Dear colleague,

Take as your sample the linear E⊗e Jahn–Teller model of Na₃, with electronic Hamiltonian

Hₑ = ½Mω²(X² + Y²) + κ(Xσz + Yσx).

The Pauli matrices act in a fixed electronic basis; X and Y are normalised e-mode displacements carrying the atomic mass M = 22.99 amu. I assume ħω = 10 meV and κ = 200 meV/Å, so the results are the model's. I clamp Y = 0, leaving H = −ħ²∂²/2M + Hₑ, with ∂ = ∂/∂X, and Born–Oppenheimer surfaces Vₛ = ½Mω²X² + sκX, s = ±1.

Suppose you prepare the packet exp[−(X − X₀)²/2ℓ²] with equal amplitudes on both surfaces, where ℓ² = ħ/Mω and X₀ = 0.8 Å. At t = 70 fs, what single potential ε drives the nuclear density n and current J, and where and how high is the step in its gauge-invariant part ε₁?

To solve this, write Ψ = χ(X,t)Φ(X,t) with ⟨Φ|Φ⟩ = 1. Brackets sum over electronic states; primes and dots denote X and t derivatives. Then A = −iħ⟨Φ|Φ′⟩ is real, and ⟨Φ|Φ″⟩ = iA′/ħ − ⟨Φ′|Φ′⟩. Projecting iħ∂ₜΨ = HΨ onto Φ gives

iħ∂ₜχ = [(−iħ∂ + A)²/2M + ε]χ, ε = ε₁ + ε₂,
ε₁ = ⟨Φ|Hₑ|Φ⟩ + (ħ²⟨Φ′|Φ′⟩ − A²)/2M,
ε₂ = −iħ⟨Φ|∂ₜΦ⟩.

The second term of ε₁ is the mean electron–nuclear coupling. Moving a phase between χ and Φ, a gauge change, leaves ε₁ unchanged. The density and current of Ψ are reproduced:

n = ⟨Ψ|Ψ⟩ = |χ|²,
MJ = ħ Im⟨Ψ|Ψ′⟩ = ħ Im(χ*χ′) + An.

By substitution, the components of Ψ are

ψₛ = (4πℓ²)^(−1/4) exp[−(X − Xₛ)²/2ℓ² + iSₛ/ħ],
Sₛ = MẊₛX + θₛ, dθₛ/dt = ½M(ω²Xₛ² − Ẋₛ²) − ½ħω,
Xₛ = c − sb, c = X₀ cos ωt, b = (κ/Mω²)(1 − cos ωt),

with θₛ(0) = 0. For b > 0 their local weights are

wₛ = |ψₛ|²/n = ½(1 − s tanh u), u = (X − c)/L, L = ℓ²/2b.

Put χ = √n exp(iS/ħ), so that A = ΣwₛSₛ′ − S′ and ε₂ = ΣwₛṠₛ − Ṡ. I choose the gauge

S = ½(S₊ + S₋) + MḃL ln cosh u,

which gives A = 0 and the flow velocity J/n = ċ + ḃ tanh u. The coupling term becomes

{ħ²Σ[(√wₛ)′]² + w₊w₋(S₊′ − S₋′)²}/2M = ½M(ω²b² + ḃ²) sech²u = κb sech²u.

Using ½(Ṡ₊ − Ṡ₋) = M(ċḃ − ω²bc) − κX cos ωt, d(MḃL)/dt = −κL and ∂ₜu = uḃ/b − ċ/L, you obtain

ε₁ = ½Mω²X² − κX tanh u + κb sech²u,
ε₂ = κ(2c − X) tanh u + κL ln cosh u.

As u → ∓∞, ε₁ → V± and ε₂ → ∓κc − κL ln 2. Thus ε₁ follows one surface on each side, stepping down by 2κc at X = c over the length scale L. In this gauge ε₂ steps up equally, so the asymptotes of ε run parallel to V₊ and V₋ and meet at X = c.

How does a single potential pass from one surface to the other? The plot shows ε₁, ε and the surfaces V± against X at t = 70 fs, for X₀ = 0.8 Å, ħω = 10 meV and κ = 200 meV/Å. You see ε₁ leave V₊ and drop onto V₋ around c = 0.389 Å, while in the chosen gauge the steps of ε₁ and ε₂ cancel in ε, leaving a local barrier there.

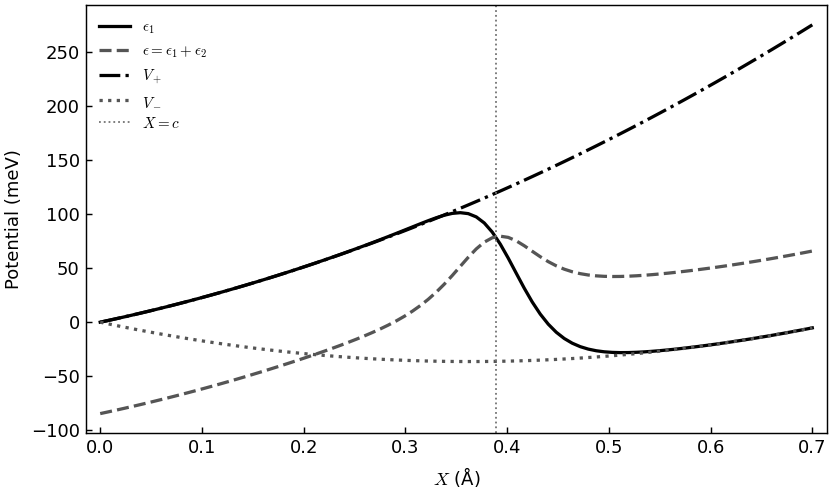

Your data give Mω² = 550 meV/Å², ℓ = 0.135 Å and ωt = 1.06, hence b = 0.187 Å and L = 0.0486 Å. The step of ε₁ lies at c = 0.389 Å, with height

2κc = 2 × 200 meV/Å × 0.389 Å = 155 meV.

At the upper-surface packet's centre, X₊ = 0.202 Å:
V₊ = 51.5 meV, ε₁ = 51.6 meV, ε = -32.8 meV, J/n = −1.54 km/s.

At the lower-surface packet's centre, X₋ = 0.576 Å:
V₋ = -24.0 meV, ε₁ = -23.8 meV, ε = 47.1 meV, J/n = −0.580 km/s.

With best regards